\section*{Response of the geometric-phase signal on a pseudorotation ring}

A nuclear wave packet starts at one point of a ring that encircles a conical intersection. At the opposite point we compare the probability densities with and without the geometric phase. How does their difference respond if we (1) increase the moment of inertia, (2) narrow the initial packet, (3) move the detector, (4) add half a unit of angular momentum, or (5) block one arm of the ring?

\subsection*{Model}

We model Na$_3$ by two distortion coordinates of the triangle, written in polar form $(r,\phi)$ with the equilateral shape at $r=0$. We assume linear Jahn--Teller coupling of strength $\kappa>0$, with lower eigenvector $u$:
\begin{equation}
H_{\rm el}=\kappa r\begin{pmatrix}\cos\phi&\sin\phi\\ \sin\phi&-\cos\phi\end{pmatrix},\qquad
u=\begin{pmatrix}-\sin(\phi/2)\\ \cos(\phi/2)\end{pmatrix}.
\end{equation}
We keep this state alone, freeze $r=r_0$, omit overall rotation and treat the nuclei as distinguishable. The moment of inertia is $I=Mr_0^2$. Since $u\cdot\partial_\phi u=0$ and the diagonal correction $\hbar^2/8I$ is constant, the nuclear Hamiltonian is $-(\hbar^2/2I)\,\partial_\phi^2$ up to a constant.

One circuit reverses $u$, so a single-valued total wavefunction needs a nuclear factor that changes sign too. This is the geometric phase $\gamma=\pi$ (label G). Ignoring the sign means $\gamma=0$ (label N).

\subsection*{Winding classes and the double cover}

Paths from $\phi'$ to $\phi$, both in $[0,2\pi)$, fall into homotopy classes $n$ according to their unwrapped endpoint $\phi+2\pi n$. Each class contributes a free propagator $K_n$:
\begin{equation}
K=\sum_n e^{in\gamma}K_n,\qquad
K_n=\sqrt{\frac{I}{2\pi i\hbar t}}\,
\exp\frac{iI(\phi+2\pi n-\phi')^2}{2\hbar t}.
\end{equation}
Relabelling $n$ shows that $K$ gains the required factor $e^{-i\gamma}$ under $\phi\to\phi+2\pi$. A packet $\chi$ evolving on the unwrapped line therefore gives the ring state $\psi=\sum_n e^{in\gamma}\chi(\phi+2\pi n,t)$.

Let $\psi_e$ and $\psi_o$ be the sums of $\chi(\phi+2\pi n,t)$ over even and odd $n$. Then $\psi_o(\phi)=\psi_e(\phi+2\pi)$: they are the two sheets of one function of period $4\pi$, the wavefunction on the double cover. Hence
\begin{equation}\label{eq:signal}
\psi_{N,G}=\psi_e\pm\psi_o,\qquad
\Delta\equiv|\psi_G|^2-|\psi_N|^2=-4\,\mathrm{Re}\,(\psi_e^*\psi_o).
\end{equation}
With $f_{e,o}=\sqrt2\,\psi_{e,o}$ this reads $\Delta=-2\,\mathrm{Re}\,(f_e^*f_o)$. The signal $\Delta$ vanishes wherever either class has zero amplitude.

\subsection*{Reference case}

Take a Gaussian starting at $\phi=0$, with density standard deviation $\sigma$ and mean angular momentum $\hbar m_0$:
\begin{equation}
\chi=\frac{(2\pi\sigma^2)^{-1/4}}{\sqrt{1+i\tau}}
\exp\left[-\frac{(\phi-\phi_c)^2}{4\sigma^2(1+i\tau)}+im_0\left(\phi-\frac{\phi_c}{2}\right)\right].
\end{equation}
Here $\tau=\hbar t/(2I\sigma^2)$, the centre is $\phi_c=2\sigma^2\tau m_0$, and the width is $s=\sigma\sqrt{1+\tau^2}$. Put the detector at $\phi=\pi+\delta$. Keeping the two shortest routes, $n=0$ and $n=-1$, in Eq.~\eqref{eq:signal} gives
\begin{equation}\label{eq:two}
\Delta\simeq-\frac{4\cos\theta}{\sqrt{2\pi}\,s}
\exp\left[-\frac{\pi^2+(\delta-\phi_c)^2}{2s^2}\right],\qquad
\theta=\frac{\pi\tau\delta}{s^2}+\frac{2\pi m_0}{1+\tau^2},
\end{equation}
where $\theta$ is the phase of the even route relative to the odd one.

We use the atomic mass $M=23$ amu and assume $r_0=0.5$~\AA{} and $\sigma=0.3$ rad; all results belong to this model. Neighbouring images of $\chi$ have an overlap integral of modulus $\exp(-\pi^2/2\sigma^2)=\exp(-54.8)$, which we drop when normalising. At $t=0.8$ ps, $\tau=4.91$ and $s=1.50$ rad.

The reference case has $\delta=m_0=0$. Reflection pairs class $n$ with class $-n-1$, so $\psi_e=\psi_o$ at the detector. Thus $\psi_G$ has a node there, and the signal $\Delta_0=-|\psi_N|^2$ is negative.

\subsection*{Predictions by reasoning}

\paragraph{1. Larger inertia.} The packet spreads more slowly. Because $s<\pi$, the detector lies in the tails of both routes, and both amplitudes fall. The node survives, so $\Delta$ stays negative but shrinks. Equation~\eqref{eq:two} gives
\begin{equation}
\frac{\partial\ln|\Delta|}{\partial\ln I}
=-\left(\frac{\pi^2}{s^2}-1\right)\frac{\tau^2}{1+\tau^2}=-3.24.
\end{equation}
To first order in $\ln I$, multiplying $I$ by 1.1 gives $\Delta/\Delta_0\approx0.73$.

\paragraph{2. Narrower packet.} A narrower packet contains larger angular momenta. For $\tau>1$ it ends up wider, so both amplitudes rise and $\Delta$ becomes more negative:
\begin{equation}
\frac{\partial\ln|\Delta|}{\partial\ln\sigma}
=\left(\frac{\pi^2}{s^2}-1\right)\frac{1-\tau^2}{1+\tau^2}=-3.10.
\end{equation}
To first order in $\ln\sigma$, multiplying $\sigma$ by 0.9 gives $\Delta/\Delta_0\approx1.4$.

\paragraph{3. Displaced detector.} One route lengthens and the other shortens, so their phases separate. At $\delta=s^2/\tau=0.460$ rad we have $\theta=\pi$, and the geometric phase now raises the density: $\Delta/\Delta_0\simeq-\exp(-\delta^2/2s^2)=-0.954$.

\paragraph{4. A kick, $m_0=1/2$.} The factor $e^{im_0\phi}$ alone would add a phase $\pi$ between the routes and reverse the signal. But the centre also drifts to $\phi_c=0.442$ rad, which removes the fraction $\tau^2/(1+\tau^2)$ of that phase. The remainder is $\theta=0.125$ rad, so the sign survives: $\Delta/\Delta_0\simeq\exp(-\phi_c^2/2s^2)\cos\theta=0.950$.

\paragraph{5. A blocked arm.} Insert an impenetrable wall at $\phi=3\pi/2$ and cut the initial packet off there. Unwrapped paths are confined to $(-\pi/2,3\pi/2)$, which contains one image of each accessible point. One of $\psi_e,\psi_o$ is then zero at every angle, so $\Delta=0$ at all times.

\subsection*{Calculation with all windings}

Poisson summation turns the sum over classes into a sum over rotor eigenstates:
\begin{equation}\label{eq:modes}
\psi=\frac{(8\pi\sigma^2)^{1/4}}{2\pi}\sum_m
\exp\left[-\sigma^2(m-m_0)^2-i\sigma^2\tau m^2+im\phi\right],
\end{equation}
with integer $m$ for N and half-odd-integer $m$ for G. The table gives $\Delta$ in rad$^{-1}$ for changes 1 to 4, each applied separately.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\Delta$, Eq.~\eqref{eq:two} & $\Delta$, Eq.~\eqref{eq:modes} & $\Delta/\Delta_0$, Eq.~\eqref{eq:modes}\\
\hline
Reference & $-0.1195$ & $-0.1195$ & $1$\\
1. Larger inertia & $-0.08454$ & $-0.08453$ & $0.708$\\
2. Narrower packet & $-0.1600$ & $-0.1602$ & $1.34$\\
3. Displaced detector & $0.1140$ & $0.1140$ & $-0.954$\\
4. Kick & $-0.1135$ & $-0.1135$ & $0.950$\\
\hline
\end{tabular}
\end{center}

In these cases the two formulas agree to better than 0.5\,\%. With $\gamma=\pi$ throughout, the signal shrinks, grows, reverses or disappears according to the magnitudes and relative phase of the even and odd amplitudes.

The two-route result, Eq.~\eqref{eq:two}, is compared in the figure with the sum over all windings, Eq.~\eqref{eq:modes}, as the detector moves around the ring at $t=0.8$ ps with $\sigma=0.3$ rad and $m_0=0$. The signal oscillates under a Gaussian envelope of width $s=1.50$ rad, passing from its negative reference value at $\delta=0$ to the reversed sign of case 3 at $\delta=0.460$ rad. The curves separate only towards the starting point, $\delta=\pm\pi$, where a third route becomes as short as the longer of the two that we kept.

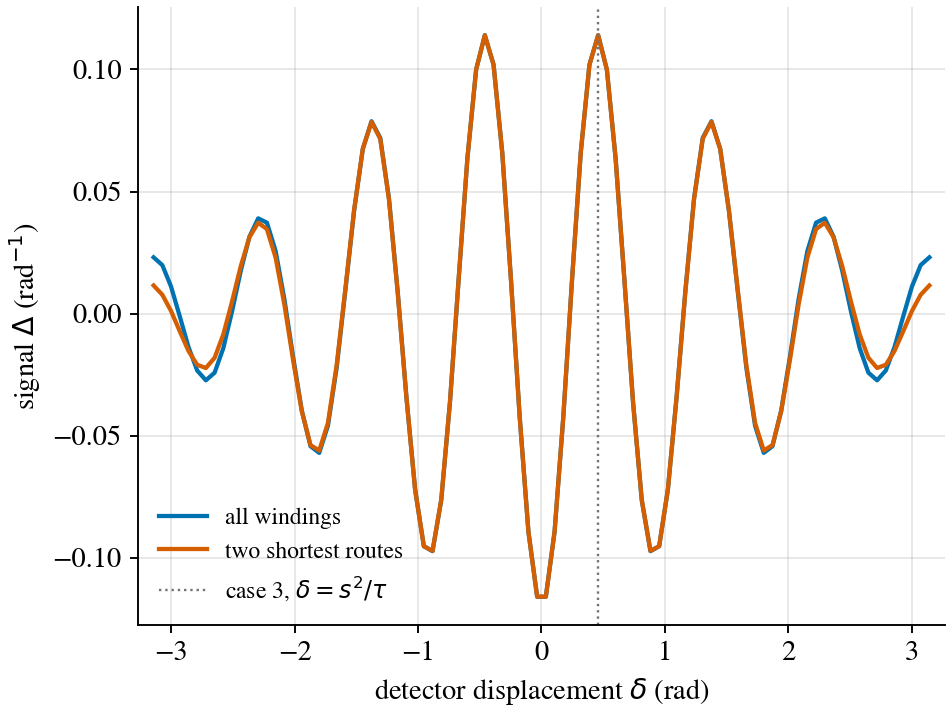

